## Nitridation bound without the mass-action law

Nitridation of a silicon surface changes the concentrations of self-interstitials, $C_I$, and vacancies, $C_V$, beneath it. The change in a dopant's diffusivity then limits the share of its diffusion that interstitials carry. The limit derived here uses one inequality for each defect and leaves the product $C_IC_V$ free.

### Premises and conventions

An asterisk marks the value in an inert anneal at the same temperature, with point defects at thermal equilibrium. The supersaturation ratios are

$$
s=\frac{C_I}{C_I^*},\qquad v=\frac{C_V}{C_V^*}.
$$

The premises are:

1. The dopant moves as dopant–interstitial pairs and dopant–vacancy pairs. Each kind of pair is in local equilibrium with substitutional dopant and the free defect, and the pairs are so dilute that the substitutional concentration can be set equal to the total concentration $C$.
2. Free defects are uniform across the doped layer at each instant. The Fermi level is also uniform, and it is the same in both anneals.
3. Both anneals have the same temperature, duration $t_a$, initial profile and zero-flux boundary conditions for the dopant.
4. During nitridation the time averages $S_I$ of $s$ and $S_V$ of $v$ obey $S_I\ge 0$ and $S_V\ge 1$.

The first inequality in premise 4 holds because a concentration cannot be negative. The second states that nitridation does not lower the mean vacancy concentration below equilibrium. No relation between recombination and generation of interstitial–vacancy pairs is assumed.

### From pair fluxes to the diffusivity ratio

Local pairing equilibrium gives the pair concentrations

$$
C_{AI}=\kappa_I C\,C_I,\qquad C_{AV}=\kappa_V C\,C_V .
$$

With a fixed Fermi level, the proportions of the charge states are fixed, so $\kappa_I$, $\kappa_V$ and the pair diffusivities $d_I$, $d_V$ can be taken as averages over these states. A uniform Fermi level leaves no electric field to add a drift term. The dopant flux is therefore

$$
J=-d_I\frac{\partial C_{AI}}{\partial x}-d_V\frac{\partial C_{AV}}{\partial x}
=-(d_I\kappa_I C_I+d_V\kappa_V C_V)\frac{\partial C}{\partial x},
$$

where the last step uses the uniformity of $C_I$ and $C_V$. The bracket is the instantaneous diffusivity $D(t)$. Its value in the inert anneal is

$$
D^*=d_I\kappa_I C_I^*+d_V\kappa_V C_V^* .
$$

Define the interstitial fraction under equilibrium conditions by

$$
f=\frac{d_I\kappa_I C_I^*}{D^*},\qquad 0\le f\le 1 .
$$

The vacancy fraction is then $1-f$, and division by $D^*$ gives

$$
\frac{D(t)}{D^*}=f\,s(t)+(1-f)\,v(t).
$$

The fraction $f$ belongs to the equilibrium state at the anneal temperature. It is not the fraction of the flux carried by interstitials during nitridation.

A profile records the whole anneal. Conservation of dopant gives $\partial C/\partial t=D(t)\,\partial^2C/\partial x^2$. With the new variable

$$
\theta(t)=\int_0^t D(t')\,dt',
$$

this becomes $\partial C/\partial\theta=\partial^2C/\partial x^2$. The final profile thus depends on the time history through $\theta(t_a)$ alone. The ratio obtained by comparing the two anneals is $r=\theta(t_a)/(D^*t_a)$. Averaging the preceding relation over time yields

$$
r=f\,S_I+(1-f)\,S_V. \tag{1}
$$

Below, $D/D^*=r$ has this time-averaged meaning, and $0<r<1$.

### The bound

Since $f\ge0$ and $S_I\ge0$, the first term of (1) is nonnegative. Since $1-f\ge0$ and $S_V\ge1$, the second term is at least $1-f$. Hence

$$
r\ge 1-f,
$$

and therefore

$$
\boxed{\,f\ge 1-r\,}. \tag{2}
$$

The argument can be read through the vacancy part. Vacancies at or above equilibrium sustain at least the contribution $1-f$ that they made in the inert anneal. The total has fallen to $r$, so that contribution cannot exceed $r$.

Equation (1) also limits the interstitial concentration. Because $(1-f)S_V\ge1-f$,

$$
fS_I\le r-(1-f),\qquad
S_I\le 1-\frac{1-r}{f}\le r. \tag{3}
$$

Division by $f$ is permitted since (2) makes $f$ positive. The last step follows from $f\le1$. Retarded diffusion under these premises thus requires an interstitial undersaturation at least as deep as the retardation itself.

A defect-independent exchange mechanism does not alter (2). Let it carry a fraction $f_x$ in equilibrium, and let $f_V$ be the vacancy fraction, with $f+f_V+f_x=1$. Then

$$
r=fS_I+f_VS_V+f_x\ge f_V+f_x=1-f .
$$

The remaining sections set $f_x=0$.

### Why the bound cannot be raised

Equation (1) shows that $r$ is a weighted mean of $S_I$ and $S_V$. As $r<1\le S_V$, it follows that $S_I\le r<S_V$. Solving (1) for $f$ gives

$$
f=\frac{S_V-r}{S_V-S_I}. \tag{4}
$$

Its derivatives are

$$
\frac{\partial f}{\partial S_V}=\frac{r-S_I}{(S_V-S_I)^2}\ge0,
\qquad
\frac{\partial f}{\partial S_I}=\frac{S_V-r}{(S_V-S_I)^2}>0 .
$$

The least $f$ compatible with a given $r$ therefore lies at the lowest allowed values of both ratios, $S_V=1$ and $S_I=0$. Equation (4) there gives $f=1-r$, the same value as (2).

Every larger fraction is also compatible with the premises. Setting $S_V=1$ and letting $S_I$ run from 0 to $r$ makes $f=(1-r)/(1-S_I)$ run continuously from $1-r$ to 1. The data and premises thus define the full interval $1-r\le f\le1$, and no narrower interval follows from them.

The monotonic behaviour also shows how further information enters. If $S_V\ge v_0$ and $S_I\ge s_0$ are known, with $v_0\ge1$ and $0\le s_0\le r$, then

$$
f\ge\frac{v_0-r}{v_0-s_0}.
$$

### Where recombination enters, and where it does not

The recombination rate can change $S_I$ and $S_V$, but it does not appear in (1). Inequality (2) consequently holds for every rate at which premise 4 holds. A spatially uniform steady-state model shows that premise 4 can survive at every rate while the product $S_IS_V$ departs from one.

Let nitridation inject vacancies at a rate $g\ge0$ per volume and remove interstitials at a rate $eC_I$, with $e\ge0$. Let other sinks restore equilibrium with rate constants $k_V>0$ and $k_I>0$, and let $k\ge0$ be the recombination constant. The steady-state balances are

$$
0=g-k_V(C_V-C_V^*)-k(C_IC_V-C_I^*C_V^*),
$$

$$
0=-eC_I-k_I(C_I-C_I^*)-k(C_IC_V-C_I^*C_V^*).
$$

Introduce the dimensionless parameters

$$
G=\frac{g}{k_VC_V^*},\quad
\eta=\frac{e}{k_I},\quad
\rho_V=\frac{kC_I^*}{k_V},\quad
\rho_I=\frac{kC_V^*}{k_I}.
$$

In steady state $s=S_I$ and $v=S_V$. Dividing the balances by $k_VC_V^*$ and $k_IC_I^*$ gives

$$
G-(S_V-1)=\rho_V(S_IS_V-1), \tag{5}
$$

$$
1-(1+\eta)S_I=\rho_I(S_IS_V-1). \tag{6}
$$

From (6),

$$
S_I=\frac{1+\rho_I}{1+\eta+\rho_IS_V},\qquad
S_IS_V-1=\frac{S_V-1-\eta}{1+\eta+\rho_IS_V}. \tag{7}
$$

Substitution in (5) leaves one equation for $S_V$:

$$
L(S_V)\equiv S_V-1+\rho_V\frac{S_V-1-\eta}{1+\eta+\rho_IS_V}=G. \tag{8}
$$

For $S_V\ge0$ the derivative is

$$
L'(S_V)=1+\frac{\rho_V(1+\eta)(1+\rho_I)}{(1+\eta+\rho_IS_V)^2}>0 .
$$

Moreover, $L(1)=-\rho_V\eta/(1+\eta+\rho_I)\le0\le G$, and $L$ grows without limit as $S_V$ grows. Equation (8) thus has one nonnegative solution, and it satisfies $S_V\ge1$. Equation (7) then gives $0<S_I\le1$. Premise 4 holds in this model for every $k\ge0$.

The product follows from the same monotonicity. Since $L(1+\eta)=\eta$, the solution satisfies $S_V>1+\eta$ when $G>\eta$, and $S_V<1+\eta$ when $G<\eta$. By (7), the product $S_IS_V$ is above one in the first case and below one in the second, at every finite recombination rate.

In the limit of fast recombination the mass-action law emerges. Monotonicity of $L$ also gives $0\le S_V-1\le\max(G,\eta)$: at $S_V=1+\max(G,\eta)$ the second term of $L$ is nonnegative, so $L\ge G$ there. Hence

$$
|S_IS_V-1|\le\frac{\max(G,\eta)}{1+\eta+\rho_I},
$$

which tends to zero as $\rho_I\to\infty$ at fixed $G$ and $\eta$.

### Comparison with the local-equilibrium bound

Now add the premise $s(t)v(t)=1$ at every instant. The Cauchy–Schwarz inequality gives

$$
S_IS_V\ge\left(\frac1{t_a}\int_0^{t_a}\sqrt{s(t)v(t)}\,dt\right)^2=1 .
$$

Applying the inequality between arithmetic and geometric means to (1) yields

$$
r\ge2\sqrt{f(1-f)S_IS_V}\ge2\sqrt{f(1-f)} .
$$

Squaring and rearranging gives $(2f-1)^2\ge1-r^2$. This permits one range near $f=0$ and one near $f=1$, and the condition $S_V\ge1$ selects between them. Because $S_I\ge1/S_V$,

$$
r-1\ge\frac{f}{S_V}+(1-f)S_V-1
=\frac{(S_V-1)\,[(1-f)S_V-f]}{S_V}.
$$

For $f\le1/2$ the right side is nonnegative, which contradicts $r<1$. Therefore $f>1/2$, and

$$
f\ge f_{\mathrm{eq}}\equiv\frac{1+\sqrt{1-r^2}}2. \tag{9}
$$

To compare (9) with (2), write $\sqrt{1-r^2}=\sqrt{(1-r)(1+r)}>1-r$. Then

$$
f_{\mathrm{eq}}>1-\frac r2>1-r .
$$

Bound (2) is the weaker one throughout $0<r<1$. The difference is also visible in the largest permitted vacancy fraction. It is $r$ according to (2), whereas (9) gives

$$
1-f_{\mathrm{eq}}=\frac{r^2}{2\left(1+\sqrt{1-r^2}\right)}<\frac{r^2}{2}.
$$

The mass-action premise thus replaces a limit linear in $r$ by one bounded by a quadratic. Without that premise, (9) need not hold, while (2) remains valid.

The two lower bounds on $f$ nearly meet for strong retardation and separate as $r$ grows, with (2) falling towards 0 and (9) only towards 1/2. They are plotted against the time-averaged ratio $r$, with $f_x=0$. Fractions between the curves are allowed by (2) but excluded once the mass-action law is assumed.

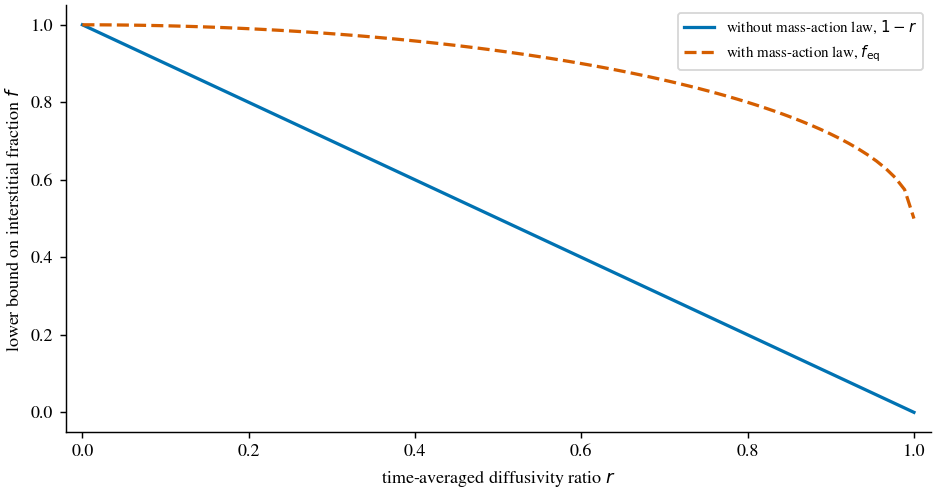

### Numerical illustration: phosphorus under ammonia nitridation

Take phosphorus in silicon nitrided in NH$_3$ at 1100 °C, with the given ratio $r=0.15$. Equation (2) gives

$$
f\ge1-r=0.85.
$$

At most a fraction 0.15 of the equilibrium diffusivity is carried by vacancies, and (3) gives $S_I\le0.15$. With the mass-action law as an additional premise, (9) would give $f\ge0.9943$. The temperature does not enter the arithmetic; it specifies the equilibrium state to which $f$ refers.

The steady-state model shows what is at stake in that additional premise. Let its parameters have the assumed values $G=9$ and $\eta=19$, and let $\rho_V=\rho_I=\rho$, with the assumed values of $\rho$ listed below. For $\rho=0$, equations (5) and (6) give $S_V=1+G$ and $S_I=1/(1+\eta)$. For $\rho>0$, clearing the denominator in (8) gives

$$
\rho S_V^2+(1+\eta-\rho G)S_V-(1+\eta)(1+G+\rho)=0,
$$

whose positive root is

$$
S_V=\frac{\rho G-1-\eta+\sqrt{(\rho G-1-\eta)^2+4\rho(1+\eta)(1+G+\rho)}}{2\rho}.
$$

Equation (7) supplies $S_I$, and (4) gives the fraction $f$ that the same ratio $r$ would imply at each recombination strength.

| $\rho$ | $S_V$ | $S_I$ | $S_IS_V$ | implied $f$ |
|---|---|---|---|---|
| 0 | 10 | 0.0500 | 0.500 | 0.9899 |
| 1 | 10.3 | 0.0660 | 0.681 | 0.9918 |
| 100 | 10.8 | 0.0916 | 0.992 | 0.9946 |

All three implied fractions satisfy $f\ge0.85$. The first two lie below 0.9943, so the local-equilibrium bound would wrongly exclude them in this model. The table entries are results of the assumed parameters; the bound $f\ge0.85$ rests on the given ratio and the stated premises, with no recombination rate among them.